# Time-even and time-odd operators in a Kramers basis: limits and scaling for the field gradient at I in HI

## 1. Block structure

Time reversal $K$ acts on one-electron spinors. It is antiunitary, $\langle K\phi|K\chi\rangle=\langle\phi|\chi\rangle^*$, and $K^2=-1$. Setting $\chi=K\phi$ gives $\langle\phi|K\phi\rangle=0$.

A Kramers basis consists of $2n$ orthonormal spinors: first $|1\rangle,\dots,|n\rangle$, then their partners $|\bar p\rangle=K|p\rangle$, with $K|\bar p\rangle=-|p\rangle$. Let a linear operator obey

$$KOK^{-1}=tO,\qquad O^\dagger=hO,\qquad t,h=\pm1 .$$

It is time-even for $t=+1$ and time-odd for $t=-1$. Define $A_{pq}=\langle p|O|q\rangle$ and $B_{pq}=\langle p|O|\bar q\rangle$. From $OK=tKO$,

$$\langle\bar p|O|\bar q\rangle=t\langle Kp|KOq\rangle=tA_{pq}^*,\qquad \langle\bar p|O|q\rangle=-t\langle Kp|KO\bar q\rangle=-tB_{pq}^* .$$

Imposing $O^\dagger=hO$ block by block gives

$$O=\begin{pmatrix}A&B\\-tB^*&tA^*\end{pmatrix},\qquad A^\dagger=hA,\qquad B^T=-th\,B. \tag{1}$$

The block $A$ holds $n^2$ real parameters. The block $B$ holds $n(n-1)$ if antisymmetric and $n(n+1)$ if symmetric. For Hermitian operators, therefore,

$$N_{\rm even}=n(2n-1),\qquad N_{\rm odd}=n(2n+1). \tag{2}$$

The sum is $4n^2$, the dimension of the space of all Hermitian matrices of order $2n$. Multiplication by $i$ reverses both $t$ and $h$, so the two counts are interchanged for anti-Hermitian operators.

## 2. The size parameter $n$

Take $h=+1$ from here on.

**One pair.** For $n=1$ a time-even operator has real $A$ and $B=0$. It is a multiple of the unit matrix and takes the same value in every state of the pair. A time-odd operator has three parameters, is traceless, and has eigenvalues $\pm\sqrt{A^2+|B|^2}$.

**Many pairs.** The two classes take the fractions $\tfrac12\mp\tfrac1{4n}$ of the $4n^2$ parameters, with the upper sign for time-even. Their ratio is

$$\frac{N_{\rm odd}}{N_{\rm even}}=\frac{2n+1}{2n-1}=1+\frac1n+\frac1{2n^2}+\dots$$

It falls from 3 at $n=1$ towards 1. The difference $2n$ is the complex diagonal of $B$.

**Spin content.** Take real orbitals times spin, with $K=-i\sigma_y\times$ complex conjugation, so that unbarred means $\uparrow$ and barred means $\downarrow$. Write $O=1\otimes S_0+\sum_k\sigma_k\otimes S_k$ with Hermitian $S_0,S_k$. Time reversal conjugates these matrices and reverses each Pauli matrix $\sigma_k$. A time-even operator thus has real symmetric $S_0$ and imaginary antisymmetric $S_k$:

$$N_{\rm even}=\tfrac12n(n+1)+\tfrac32n(n-1).$$

The spin-free and spin-dependent counts cross at $n=2$. The spin-dependent share tends to $3/4$ at large $n$.

## 3. Model of the iodine shell in HI

Premises:

- The nuclei are fixed, with the bond along $z$ and iodine at the origin.
- The space is the iodine $5p$ shell, with one radial function for all six spinors. Hence $n=3$, $N_{\rm even}=15$ and $N_{\rm odd}=21$.
- The radial function enters through $\rho=a_0^3\langle r^{-3}\rangle$, with $a_0$ the Bohr radius. The assumed value is $\rho$ = 15.
- The bond raises $p_z$ above $p_x,p_y$ by an assumed $\Delta$ = 6 eV.
- The two highest spinors, with projector $P$, are empty and stand for the antibonding pair. A fixed fraction $w$ of this hole lies on iodine, so the density matrix of the shell is $D=1-wP$. The assumed value is $w$ = 0.5.
- The field gradient is that of this shell alone.
- A magnetic field $\mathcal B$ along $z$ enters through the linear Zeeman term, with spin $g$ factor 2.

With angular momenta in units of $\hbar$ and $\mu_B$ the Bohr magneton,

$$H=\Delta\,\Pi_z+\zeta\,\mathbf l\cdot\mathbf s+\mu_B\mathcal B\,M_z,\qquad \mathbf M=\mathbf l+2\mathbf s ,$$

where $\Pi_z$ projects on $p_z$. For $\zeta$ take the Pauli spin–orbit term in the Coulomb field of the bare nucleus, $Z$ = 53:

$$\zeta=\frac{Ze^2\hbar^2\langle r^{-3}\rangle}{8\pi\varepsilon_0m_e^2c^2}=\tfrac12Z\alpha^2\rho\,E_h .$$

Here $e>0$, $\alpha$ is the fine-structure constant and $E_h$ the hartree.

The field gradient is $V_{zz}=\partial^2V/\partial z^2$ at the origin, with $V$ the electrostatic potential. An electron at distance $r$ and polar angle $\vartheta$ contributes $-e(3\cos^2\vartheta-1)/(4\pi\varepsilon_0r^3)$. The angular factor averages to $4/5$ in $p_z$ and to $-2/5$ in $p_x$ and $p_y$. Write its matrix as $\tfrac45Q$.

In the basis $(p_x,p_y,p_z)$ times spin, $(l_k)_{ij}=-i\epsilon_{kij}$, and the blocks of (1) are:

| Operator | $t$ | $A$ | $B$ |
|---|---|---|---|
| $\Pi_z$ | $+1$ | $\mathrm{diag}(0,0,1)$ | $0$ |
| $Q$ | $+1$ | $\mathrm{diag}(-\tfrac12,-\tfrac12,1)$ | $0$ |
| $\mathbf l\cdot\mathbf s$ | $+1$ | $l_z/2$ | $(l_x-il_y)/2$, antisymmetric |
| $M_z$ | $-1$ | $l_z+1$ | $0$ |
| $M_x$ | $-1$ | $l_x$ | $1$, symmetric |

## 4. Dimensional analysis and parity in the field

Since $\mathrm{Tr}\,Q=0$, the filled shell contributes nothing and the hole fixes the gradient. Multiplying $H$ by a positive constant leaves $P$ unchanged, so its three energies enter through two ratios:

$$V_{zz}=V_0\,F(x,y),\qquad F=\tfrac12\mathrm{Tr}(PQ),\qquad x=\frac\zeta\Delta,\qquad y=\frac{\mu_B\mathcal B}{\Delta},$$

$$V_0=\frac85\,\frac{we\langle r^{-3}\rangle}{4\pi\varepsilon_0}=\frac85\,w\rho\,\frac{E_h}{ea_0^2}. \tag{3}$$

The gradient is linear in $w$ and vanishes in the ionic limit $w\to0$. Shrinking the radial function by a factor $\lambda$ multiplies both $V_0$ and $x$ by $\lambda^3$.

The values of $t$ in the table give $KH(y)K^{-1}=H(-y)$. If a gap separates the two highest levels from the rest, then $KP(y)K^{-1}=P(-y)$. Antiunitarity gives $\mathrm{Tr}(KXK^{-1})=(\mathrm{Tr}X)^*$, and the trace of a product of two Hermitian matrices is real. Hence

$$\mathrm{Tr}[P(-y)\,O]=t\,\mathrm{Tr}[P(y)\,O]. \tag{4}$$

The field gradient is even in $y$. The magnetic moment is odd in $y$.

## 5. The spin–orbit parameter $x$ at zero field

$H$ conserves $m_j$. Let $p_\pm=\mp(p_x\pm ip_y)/\sqrt2$. In the basis $(p_z{\uparrow},\,p_+{\downarrow})$ for $m_j=\tfrac12$, and in its time-reversed partner for $m_j=-\tfrac12$,

$$\frac{H_{\pm1/2}}\Delta=\begin{pmatrix}1\pm y&x/\sqrt2\\x/\sqrt2&-x/2\end{pmatrix}. \tag{5}$$

The states $m_j=\pm\tfrac32$ have energies $\Delta(x/2\pm2y)$. At $y=0$ the eigenvalues of (5) are

$$\frac12-\frac x4\pm\frac R2,\qquad R=\sqrt{1+x+\tfrac94x^2}.$$

Because $R^2=(\tfrac32x+\tfrac13)^2+\tfrac89$, the upper level lies more than $2\Delta/3$ above the $m_j=\pm\tfrac32$ pair for every $x\ge0$. The empty pair is therefore

$$\psi=\cos\theta\;p_z{\uparrow}+\sin\theta\;p_+{\downarrow},\qquad K\psi=\cos\theta\;p_z{\downarrow}+\sin\theta\;p_-{\uparrow},$$

with $\cos2\theta=(1+x/2)/R$ and $\sin2\theta=\sqrt2\,x/R$. Within this pair $Q$ is a multiple of the unit matrix, as Section 2 requires. The multiple is $\cos^2\theta-\tfrac12\sin^2\theta$, so

$$f(x)\equiv F(x,0)=\frac14+\frac34\,\frac{1+x/2}{R},\qquad f'(x)=-\frac{3x}{2R^3}. \tag{6}$$

In the basis of Section 3, the $B$ block of $P$ is $\sin\theta\cos\theta\,(p_-p_z^T-p_zp_-^T)$, with the orbitals written as column vectors. It is antisymmetric, and its norm is

$$\beta=\sqrt{\mathrm{Tr}(BB^\dagger)}=\frac{\sin2\theta}{\sqrt2}=\frac xR .$$

**Small $x$.** Insert $R^{-3}=1-\tfrac32x+\dots$ in $f'$ and integrate from $f(0)=1$:

$$f=1-\tfrac34x^2+\tfrac34x^3+\dots,\qquad \beta=x-\tfrac12x^2+\dots \tag{7}$$

The $B$ block appears at first order, the change of the gradient at second. The reason is that the first-order change of $P$ is linear in the Pauli matrices, so its trace with the spin-free $Q$ vanishes. The cubic term is allowed because $\mathbf l\cdot\mathbf s$ is time-even: $K$ does not relate $x$ to $-x$.

At fixed radial function and $\Delta$, the leading scalings are

$$\beta\propto\frac{Z\alpha^2\rho}{\Delta},\qquad V_{zz}-V_0\propto-\frac{wZ^2\alpha^4\rho^3}{\Delta^2}.$$

**Large $x$.** Now $R^{-3}=\tfrac{8}{27}x^{-3}\,[1-2/(3x)+\dots]$ and $\cos2\theta\to\tfrac13$, so

$$f=\frac12+\frac4{9x}-\frac4{27x^2}+\dots,\qquad \beta=\frac23-\frac4{27x}+\dots \tag{8}$$

The hole becomes the pair $j=\tfrac32$, $m_j=\pm\tfrac12$, with $p_z$ weight $2/3$. By (6), $f$ falls monotonically from 1 to $\tfrac12$.

The passage from the small-$x$ limit (7) to the large-$x$ limit (8) is shown by the exact $f$ of (6) and $\beta=x/R$, plotted against $x$ at $y=0$. As spin–orbit coupling overtakes the bond splitting, $\beta$ rises from 0 towards $2/3$, and it departs from its initial value earlier than $f$ does, being of first order in $x$ rather than second. At the value of the HI model, $x$ = 0.0960, $\beta$ is already 0.0908, while $f$ is still 0.9938.

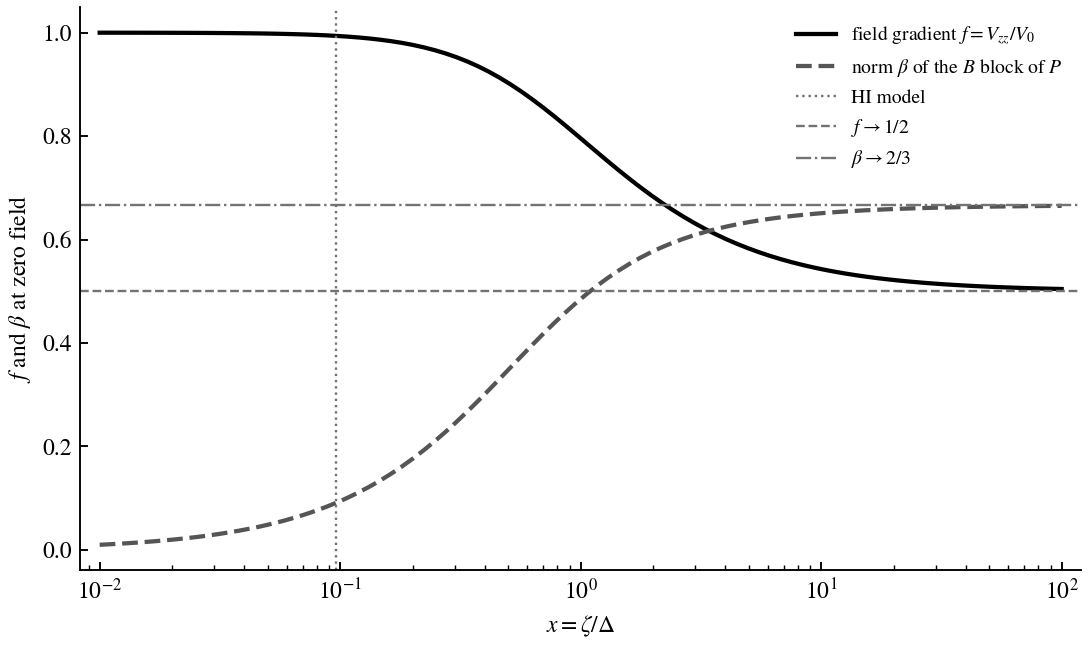

**Crossover.** The singularities of $f$ and $\beta$ are the zeros of $R^2$, at $x=(-2\pm4\sqrt2\,i)/9$, of modulus $2/3$. The series (7) converge for $x<2/3$ and the series (8) for $x>2/3$. The midpoint $f=3/4$ requires $27x^2-20x-20=0$, which gives $x_{1/2}=(10+8\sqrt{10})/27$ = 1.31.

| $x$ | $f$ | Three terms of (7) | Three terms of (8) | $\beta$ |
|---|---|---|---|---|
| $1/10$ | 0.9933 | 0.9932 | – | 0.0944 |
| $1/3$ | 0.9454 | 0.9444 | – | 0.265 |
| $2/3$ | 0.8624 | – | – | 0.408 |
| $2$ | 0.6830 | – | 0.6852 | 0.577 |
| $10$ | 0.5429 | – | 0.5430 | 0.651 |

**Time-odd operators in the same pair.** In the basis $(\psi,K\psi)$, $M_z$ has $A=\cos^2\theta=(1+2f)/3$ and $B=0$. The operator $M_x$ has $A=0$ and $B=\cos^2\theta+\beta$. From (7) and (8):

| Element | Small $x$ | Large $x$ |
|---|---|---|
| $A$ of $M_z$ | $1-x^2/2$ | $2/3+8/(27x)$ |
| $B$ of $M_x$ | $1+x-x^2$ | $4/3+4/(27x)$ |

The diagonal of $B$, which (1) forbids to $Q$, thus carries an effect of first order in $x$.

## 6. The field parameter $y$

Take $x>0$ and, by (4), $y\ge0$. In (5) the field replaces $\Delta$ by $\Delta(1\pm y)$. As long as the hole occupies the upper levels of these two blocks,

$$F=\frac12\left[f\!\left(\frac x{1+y}\right)+f\!\left(\frac x{1-y}\right)\right]. \tag{9}$$

**Small $y$.** The linear terms cancel. The coefficient of $y^2$ is $xf'+\tfrac12x^2f''$, so

$$F=f-\kappa y^2+O(y^4),\qquad \kappa=\frac{9x^2(2+x)}{8R^5}. \tag{10}$$

The limits of this coefficient are

$$\kappa=\tfrac94x^2\,(1-2x+\dots),\qquad \kappa=\frac4{27x^2}\left(1+\frac8{9x}+\dots\right).$$

Between them lies a maximum, $\kappa$ = 0.117, at the positive root of $9x^3+26x^2-4x-8=0$, namely $x$ = 0.575. For $x\to0$ the ratio of the field correction $\kappa y^2$ to the spin–orbit correction $1-f$ tends to $3y^2$.

The magnetic moment of the shell is $\mu_z=-\mu_B\mathrm{Tr}(DM_z)=w\mu_B\mathrm{Tr}(PM_z)$. The trace is the difference of $\cos^2\theta$ between the two blocks, so here the linear terms add:

$$\mu_z=\frac23w\mu_B\left[f\!\left(\frac x{1+y}\right)-f\!\left(\frac x{1-y}\right)\right]=\frac{2w\mu_Bx^2}{R^3}\,y+O(y^3). \tag{11}$$

**Crossover.** The level $m_j=\tfrac32$ rises with $y$, and the upper level of $m_j=-\tfrac12$ falls. Inserting $x/2+2y$ in the characteristic equation of $H_{-1/2}/\Delta$ gives $6y^2+(4x-2)y-x=0$. The levels cross at

$$y_c=\frac{1-2x+\sqrt{1+2x+4x^2}}{6}. \tag{12}$$

The square root lies between $2x+\tfrac12$ and $2x+1$, so $\tfrac14<y_c<\tfrac13$. The limits are $y_c=\tfrac13-\tfrac x6+\dots$ for small $x$ and $y_c=\tfrac14+\tfrac1{32x}+\dots$ for large $x$. The crossover field is thus of order $\Delta/\mu_B$ at any spin–orbit strength. Equations (9) to (11) hold for $y<y_c$.

**Large $y$.** Above $y_c$ the hole occupies $m_j=\tfrac32$, where $Q=-\tfrac12$, and the upper level of $m_j=\tfrac12$. Then

$$F=\frac12f\!\left(\frac x{1+y}\right)-\frac14=\frac14-\frac{3x^2}{8(1+y)^2}+\dots, \tag{13}$$

where the expansion requires $x/(1+y)<2/3$. At $y_c$ the gap closes and $F$ drops by $\tfrac12f\big(x/(1-y_c)\big)+\tfrac14$.

## 7. Numbers for the HI model

All values belong to the model with the assumed $\rho$, $\Delta$ and $w$. The applied field is 10 T.

| Quantity | Value |
|---|---|
| $\zeta$ | 0.576 eV |
| $x$ | 0.0960 |
| $y$ | 9.65 × 10⁻⁵ |
| $V_0$ | 12.00 $E_h/(ea_0^2)$ = 1.166 × 10²³ V/m² |
| $V_{zz}$ at zero field | 11.93 $E_h/(ea_0^2)$ = 1.159 × 10²³ V/m² |
| $\beta$ | 0.0908 |
| $\kappa$ | 0.0165 |
| $y_c$ | 0.319 |

**Spin–orbit coupling.** The model has $x<2/3$, the range of (7). The coupling lowers the gradient by 0.622 %. The quadratic term gives 0.691 %, and adding the cubic term gives 0.625 %. The time-odd element $B$ of $M_x$ rises by 8.67 %, a larger change, since it begins at first order. At the same $\zeta$, reaching $x=2/3$ would take $\Delta$ = 0.864 eV, and reaching $x_{1/2}$ would take $\Delta$ = 0.441 eV.

**Magnetic field.** The model has $y<y_c$. By (11) the field induces a moment of 7.53 × 10⁻⁷ $\mu_B$, proportional to $\mathcal B$. By (10) it lowers the gradient by the fraction 1.54 × 10⁻¹⁰, proportional to $\mathcal B^2$. The level crossing lies at $\mathcal B_c=y_c\Delta/\mu_B$ = 3.31 × 10⁴ T, where $F$ drops from 0.992 to 0.248.